# Height limit of a black-silicon spike under a micromask

A micromask is a small patch of material that shields the silicon below it from the ions of an etching plasma. The open surface around it sinks, and the shielded silicon is left standing as a spike. By black silicon we mean a surface covered with such spikes.

This page derives the shape and height of one spike at all times, for a model of cryogenic SF₆–O₂ etching in which the micromask is a disc of SiOₓFᵧ residue. For a disc of thickness $h$ and radius $r$, the greatest height the spike reaches is

$$H_{\max}=\min\left(Sh,\ \frac{rV}{L}\right),$$

where $V$ is the vertical silicon etch rate, $L$ is the lateral silicon etch rate and $S$ is the silicon-to-mask selectivity. The first entry is the erosion limit, set by the mask wearing through. The second is the undercut limit, set by the silicon under the mask being etched away from the side.

## 1. Conventions

The time $t$ is counted from the start of etching around the disc. The coordinate $\rho$ is the distance from the axis of the disc. The depth $z$ is measured downward from the original silicon surface, which is also the plane of the underside of the disc.

The etched depth at radius $\rho$ is $d(\rho,t)$, so silicon fills the region $z\ge d(\rho,t)$. The **floor** is the open surface outside the disc. The local height $y(\rho,t)$ of the silicon is measured upward from the floor at the same instant, and the **spike height** $H(t)$ is the largest value of $y$. The thickness of the mask is not counted in $H$.

The lateral rate $L$ refers to one wall: a radius shrinks at $L$ and a diameter at twice that rate. The mask thins at the rate $M$, and the selectivity is defined by

$$S=\frac{V}{M}. \tag{1}$$

We write $[x]_+$ for the larger of $x$ and zero.

## 2. Premises

The plasma and the wafer temperature enter the model through the three rates $V$, $L$ and $M$.

- **P1. Initial state.** At $t=0$ the silicon is a flat half-space. One rigid disc of radius $r$ and uniform thickness $h$ lies on it. No further mask forms during the etch.
- **P2. Shadow.** Ions travel in straight lines along the normal of the original surface and are not reflected. The disc stops them as long as it has any thickness. A point of the silicon surface is *shadowed* if the disc lies above it and *lit* otherwise.
- **P3. Vertical etching.** Every lit point of the silicon surface is lowered at the rate $V$, whatever the local slope. This process does not act on shadowed points.
- **P4. Lateral etching.** Every silicon wall, lit or shadowed, recedes horizontally at the rate $L$. In a short time $\delta t$ this process removes the silicon that lies within a horizontal distance $L\,\delta t$ of the gas. Sidewall passivation is represented by the value of $L$, stronger passivation meaning smaller $L$. The passivating film is given no thickness.
- **P5. Mask erosion.** The disc thins from the top at the uniform net rate $M$, which is removal minus deposition. Its radius stays equal to $r$.
- **P6. Mask loss.** The disc stays in place until either its thickness or its area of contact with the silicon has fallen to zero. From that time, called $t_m$, it is gone and casts no shadow.
- **P7. Constant rates.** $V$, $L$ and $M$ are positive and do not depend on time, position or depth.

## 3. Motion of the silicon surface

### The rule for one time step

By P1 the problem is symmetric about the axis of the disc. By P2, P5 and P6 the illumination is described by the function

$$\chi(\rho,t)=\begin{cases}0, & \rho<r \text{ and } t<t_m,\\ 1, & \text{otherwise.}\end{cases} \tag{2}$$

For now $t_m$ is an unknown constant; Section 5 determines it.

Consider a short step $\delta t$. By P4, silicon at depth $z$ is removed if there is gas at the same depth within a horizontal distance $L\,\delta t$. This means that some point within that distance has an etched depth greater than $z$. Lateral etching therefore replaces the depth at each point by the largest depth in its neighbourhood. If a level is removed, all levels above it are removed too, so the silicon develops no overhang and the single function $d$ continues to describe it.

By P3, vertical etching adds $V\delta t$ at lit points. The two processes together give

$$d(\rho,t+\delta t)=\max_{|\rho'-\rho|\le L\delta t} d(\rho',t)+V\chi(\rho,t)\,\delta t, \tag{3}$$

with $\rho'\ge 0$. The surface of the model is the limit of this rule as $\delta t\to0$. Rule (3) contains no derivative, so it also applies at the corners of the profile.

### The depth does not decrease outward

At $t=0$ the depth is zero everywhere, which is a non-decreasing function of $\rho$. Suppose that $d$ is non-decreasing in $\rho$ at time $t$. The maximum in (3) is then taken at the outer end of the interval, and

$$d(\rho,t+\delta t)=d(\rho+L\,\delta t,\,t)+V\chi(\rho,t)\,\delta t. \tag{4}$$

The first term on the right is non-decreasing in $\rho$ by supposition, and the second is non-decreasing by (2). The new depth is therefore non-decreasing as well. By induction, (4) holds at every step. It also follows that no point of the silicon stands higher than the point on the axis, so

$$H(t)=y(0,t).$$

Where the profile is smooth, we can expand (4) to first order in $\delta t$ and obtain

$$\frac{\partial d}{\partial t}=L\,\frac{\partial d}{\partial\rho}+V\chi. \tag{5}$$

### Summing the steps

Divide the time $t$ into $N$ steps of length $\delta t=t/N$, and apply (4) repeatedly backward in time. Each application moves the radius outward by $L\,\delta t$, moves the time back by $\delta t$ and contributes one term of vertical etching:

$$d(\rho,t)=d(\rho+Lt,\,0)+V\sum_{k=0}^{N-1}\chi\big(\rho+kL\,\delta t,\ t-(k+1)\,\delta t\big)\,\delta t.$$

The first term vanishes by P1. As $N\to\infty$ the sum becomes an integral over the earlier time $t'$:

$$d(\rho,t)=V\int_0^t\chi\big(\rho+L(t-t'),\ t'\big)\,dt'. \tag{6}$$

Equation (6) follows a point that moves toward the axis at speed $L$ and arrives at radius $\rho$ at time $t$. The depth at the end of this path is $V$ times the time for which the moving point was lit.

For $\rho\ge r$ the whole path lies outside the disc, so $\chi=1$ throughout and $d=Vt$. The floor is thus flat and lies at depth $Vt$. Subtracting (6) from the floor depth gives the local height:

$$y(\rho,t)=Vt-d(\rho,t)=V\int_0^t\Big[1-\chi\big(\rho+L(t-t'),\ t'\big)\Big]\,dt'. \tag{7}$$

The height is $V$ times the time that the moving point spent in the shadow.

### Evaluating the integral

By (2), the integrand of (7) equals one when two conditions are met, and is zero otherwise. The mask must still exist, which requires $t'<t_m$. The moving point must also be under it, which requires $\rho+L(t-t')<r$, or

$$t'>t-\frac{r-\rho}{L}.$$

Together with $0\le t'\le t$, these conditions select a single interval of $t'$. It begins at the larger of $0$ and $t-(r-\rho)/L$, and it ends at the smaller of $t$ and $t_m$. If the end comes before the beginning, the interval is empty. Hence

$$y(\rho,t)=V\left[\min(t,t_m)-\max\left(0,\ t-\frac{r-\rho}{L}\right)\right]_+. \tag{8}$$

This is the profile at every radius and every time, in terms of the mask lifetime $t_m$.

## 4. Growth under the mask

For $t\le t_m$ the first term in the bracket of (8) is $t$. For any $x$ we have $t-\max(0,t-x)=\min(t,x)$, so for $\rho\le r$

$$y(\rho,t)=V\min\left(t,\ \frac{r-\rho}{L}\right). \tag{9}$$

The profile has two parts.

**The flat top.** Where $(r-\rho)/L\ge t$, the height is $Vt$ and the etched depth is zero. This is original surface, still in contact with the disc. Its radius is

$$a(t)=r-Lt. \tag{10}$$

**The flank.** For $a<\rho<r$ the height is $V(r-\rho)/L$, which falls linearly to zero under the rim of the disc. The depth there is $d=Vt-V(r-\rho)/L$. Its derivatives are $\partial d/\partial t=V$ and $\partial d/\partial\rho=V/L$, which satisfy (5) with $\chi=0$.

Solving the flank equation for the radius at depth $z$ gives

$$\rho_f(z,t)=r-L\left(t-\frac{z}{V}\right),\qquad 0\le z\le Vt. \tag{11}$$

The floor passes the depth $z$ at time $z/V$, and the wall at that depth has been receding for the remaining time $t-z/V$. The top has been exposed longest and is the narrowest level.

The growing spike is therefore a truncated cone with base radius $r$, top radius $a(t)$ and height $Vt$. The angle $\gamma$ between its flank and the vertical is constant:

$$\tan\gamma=\frac{r-a(t)}{Vt}=\frac{L}{V}. \tag{12}$$

## 5. Lifetime of the mask

P6 names two events that end the masking.

**Erosion.** By P5 the remaining thickness is $h-Mt$. With (1), it reaches zero at

$$t_e=\frac{h}{M}=\frac{Sh}{V}. \tag{13}$$

**Undercut.** By (10) the contact area is $\pi(r-Lt)^2$. It reaches zero at

$$t_u=\frac{r}{L}. \tag{14}$$

Neither process changes the rate of the other while the disc is in place. Thinning leaves the shadow unchanged, by P2 and P5, and undercutting leaves the top of the rigid disc unchanged. Each of the times (13) and (14) is thus valid until the first event occurs, and

$$t_m=\min(t_e,t_u). \tag{15}$$

## 6. The height at all times and its maximum

At the moment of mask loss the spike has the height $Vt_m$. To show that this is the maximum, we need the height at later times too. Setting $\rho=0$ in (8) gives

$$H(t)=V\big[\min(t,t_m)-\max(0,\ t-t_u)\big]_+. \tag{16}$$

By (15), $t_m\le t_u$, so (16) has four stages:

$$H(t)=\begin{cases}Vt, & 0\le t\le t_m,\\ Vt_m, & t_m\le t\le t_u,\\ V(t_m+t_u-t), & t_u\le t\le t_m+t_u,\\ 0, & t\ge t_m+t_u.\end{cases} \tag{17}$$

**Growth.** The top is shielded and the floor sinks at $V$.

**Plateau.** The mask has worn through, but a flat top of radius $r-Lt$ remains. The top and the floor are both lit and both sink at $V$, so the height is constant. This stage is absent if undercut comes first, because then $t_m=t_u$.

**Decay.** The flat top has closed to a point. For $t>t_m$, equation (8) gives the depth of the flank as

$$d=Vt-V\left(t_m-t+\frac{r-\rho}{L}\right).$$

Its derivatives are $\partial d/\partial t=V+V$ and $\partial d/\partial\rho=V/L$, which satisfy (5) with $\chi=1$. Vertical etching lowers the flank at $V$, and horizontal recession at $L$ on the slope $V/L$ lowers it at a further $V$. The apex therefore descends twice as fast as the floor, and the height falls at $V$.

**Flat surface.** After mask loss the flank keeps the angle (12). Its foot, where the bracket in (8) reaches zero, lies at the radius

$$b(t)=r-L(t-t_m). \tag{18}$$

The foot reaches the axis, and the spike disappears, at the clearing time

$$t_c=t_m+t_u. \tag{19}$$

The function (17) rises until $t_m$ and does not rise afterward. Its maximum is $Vt_m$, and inserting (13) to (15) gives the result:

$$\boxed{H_{\max}=V\min(t_e,t_u)=\min\left(Sh,\ \frac{rV}{L}\right)} \tag{20}$$

Equation (20) holds under P1 to P7. The height is reached if the etch lasts at least until $t_m$. An etch stopped at time $T$ leaves the height $H(T)$ given by (17), which cannot exceed $H_{\max}$.

For $L\to0$ at fixed $S$ and $V$, (20) reduces to $Sh$, and by (12) the spike becomes a cylinder. For $M\to0$ at fixed $V$ and $L$, it reduces to $rV/L$, the height of a full cone with base radius $r$ and half-angle $\gamma$.

### Two premises that can be relaxed

The maximum does not depend on the disc falling away when it is undercut. Suppose that $t_e>t_u$ and that the disc is held in position until it wears through. Equation (16) then applies with $t_m=t_e$. Its bracket is the length of the overlap of the time intervals $[0,t_m]$ and $[t-t_u,t]$. An overlap cannot be longer than either interval, so $H\le Vt_u$, with equality at $t=t_u$. This is again (20).

The maximum also does not depend on the details of flank etching after mask loss. Take any rule for $t>t_m$ under which the floor sinks at $V$ and the highest point of the spike sinks at $V$ or faster. The difference of their levels cannot grow, so the maximum remains $Vt_m$. The plateau, the decay and the clearing time in (17) and (19) do use P3 and P4 on the lit flank.

## 7. Crossover between the two limits

Define the ratio of the two times, which is also the ratio of the two height limits:

$$\kappa=\frac{t_e}{t_u}=\frac{Sh}{rV/L}=\frac{SL}{V}\,\frac{h}{r}. \tag{21}$$

The limits are equal at $\kappa=1$, that is, at the mask shape

$$\boxed{\left(\frac{h}{r}\right)_c=\frac{V}{SL}=\frac{M}{L}} \tag{22}$$

The second form follows from (1). At given rates, the shape of the disc decides which limit applies. Multiplying $h$ and $r$ by a common factor multiplies $H_{\max}$ by that factor and leaves $\kappa$ unchanged.

Since $t_m=t_u\min(\kappa,1)$, equation (10) gives the top radius at the moment of mask loss:

$$a(t_m)=r\,[1-\kappa]_+. \tag{23}$$

For $\kappa<1$ the spike is **erosion-limited**. It reaches the height $Sh$ with a flat top, and it keeps that height for the time $t_u-t_e$.

For $\kappa>1$ the spike is **undercut-limited**. It reaches the height $rV/L$ as a pointed cone and begins to decay at once. The disc is lost with the unused thickness $h-Mt_u=h(1-1/\kappa)$.

## 8. Consequences

**Effect of sidewall passivation.** Hold $V$, $S$, $h$ and $r$ fixed. Solving $\kappa=1$ for the lateral rate gives

$$L_c=\frac{Vr}{Sh}. \tag{24}$$

For $L>L_c$ the peak height is proportional to $1/L$, so stronger passivation produces a taller spike. For $L<L_c$ the peak height stays at $Sh$. A further reduction of $L$ then widens the top according to (23) and lengthens the plateau.

**Smallest mask for a given height.** A minimum of two quantities is at least $H_0$ when both of them are, and not otherwise. The condition $H_{\max}\ge H_0$ is therefore equivalent to the pair

$$h\ge\frac{H_0}{S},\qquad r\ge\frac{L}{V}\,H_0. \tag{25}$$

Extra thickness cannot make up for too small a radius, and extra radius cannot make up for too small a thickness.

**Tallest spike from a given amount of residue.** The volume of the disc is $\Omega=\pi r^2h$. Define a height $H_\Omega$ by

$$H_\Omega^3=(Sh)\left(\frac{rV}{L}\right)^2=\frac{SV^2\,\Omega}{\pi L^2}. \tag{26}$$

By (21), $H_\Omega=\kappa^{1/3}\,rV/L$. The undercut limit is thus $\kappa^{-1/3}H_\Omega$, the erosion limit is $\kappa^{2/3}H_\Omega$, and

$$H_{\max}=H_\Omega\min\left(\kappa^{2/3},\ \kappa^{-1/3}\right). \tag{27}$$

The last factor rises with $\kappa$ below $\kappa=1$ and falls above it. Among all discs of one volume, the disc with the crossover shape (22) leaves the tallest spike, and its height is $H_\Omega$.

## 9. Numerical illustration

Take a model SiOₓFᵧ residue in a cryogenic SF₆–O₂ etch. All its parameters are assumed, so the results are those of the model. The disc has thickness $h$ = 50 nm and radius $r$ = 100 nm. The vertical silicon rate is $V$ = 50 nm/s and the selectivity is $S$ = 100. We compare two assumed states of sidewall passivation: a weaker one with $L$ = 2 nm/s and a stronger one with $L$ = 0.5 nm/s.

By (1) the residue thins at $M$ = 0.500 nm/s, and by (13) it would wear through at $t_e$ = 100 s. The erosion limit is $Sh$ = 5 µm in both states. The shape of the disc is $h/r$ = 0.500, and (24) puts the crossover at $L_c$ = 1 nm/s, between the two assumed lateral rates.

| Quantity | Weaker passivation | Stronger passivation |
|---|---|---|
| Undercut time $t_u$ (s) | 50 | 200 |
| Undercut limit $rV/L$ (µm) | 2.50 | 10 |
| Crossover shape $V/(SL)$ | 0.250 | 1 |
| Time ratio $\kappa$ | 2 | 0.500 |
| Limit that applies | undercut | erosion |
| Mask lifetime $t_m$ (s) | 50 | 100 |
| Peak height $H_{\max}$ (µm) | 2.50 | 5 |
| Flank angle $\gamma$ (degrees) | 2.29 | 0.573 |
| Clearing time $t_c$ (s) | 100 | 300 |

With the weaker passivation, the spike closes to a point while 25 nm of residue remains on it. With the stronger passivation, the residue wears through while the top still has a radius of 50 nm, and the spike keeps its peak height for a further 100 s. Dividing the lateral rate by 4 multiplies the peak height by the smaller factor 2, because the height stops rising once $L$ has fallen to $L_c$.

The figure compares the height $H(t)$ from (17) for the weaker passivation ($L$ = 2 nm/s), the crossover ($L_c$ = 1 nm/s) and the stronger passivation ($L$ = 0.5 nm/s), with $h$, $r$, $V$ and $S$ fixed at the values above. All three spikes grow along the same line $Vt$, but with the weaker passivation undercut ends the growth at 2.50 µm, while the other two reach the erosion limit $Sh$ = 5 µm. Lowering $L$ below $L_c$ adds no height and instead inserts a plateau before the decay, which has the same slope $-V$ in all three cases.

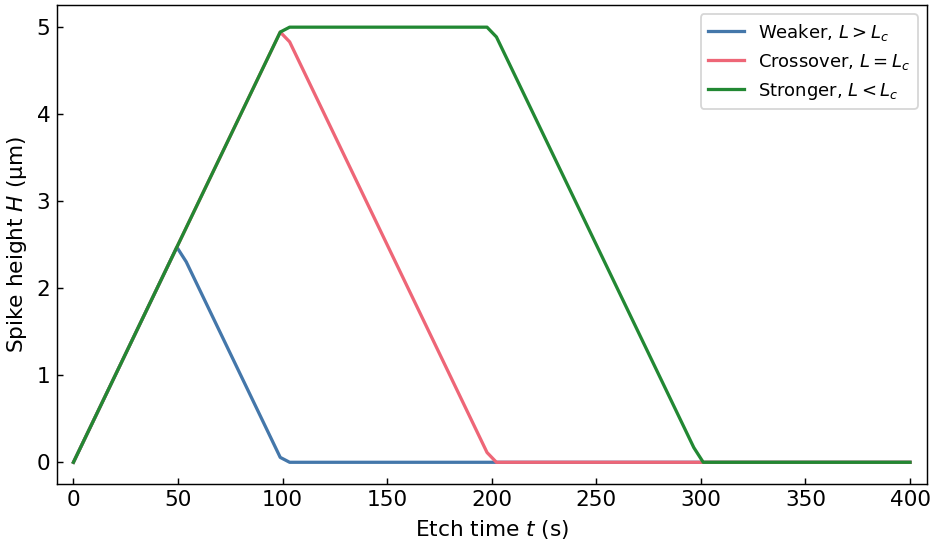

If the etch is stopped at $T$ = 150 s, the floor lies at a depth of 7.50 µm. With the weaker passivation the clearing time has passed and the surface is flat. With the stronger passivation the spike is on its plateau: by (10), (18) and (17) it is a truncated cone with top radius 25 nm, base radius 75 nm and height 5 µm.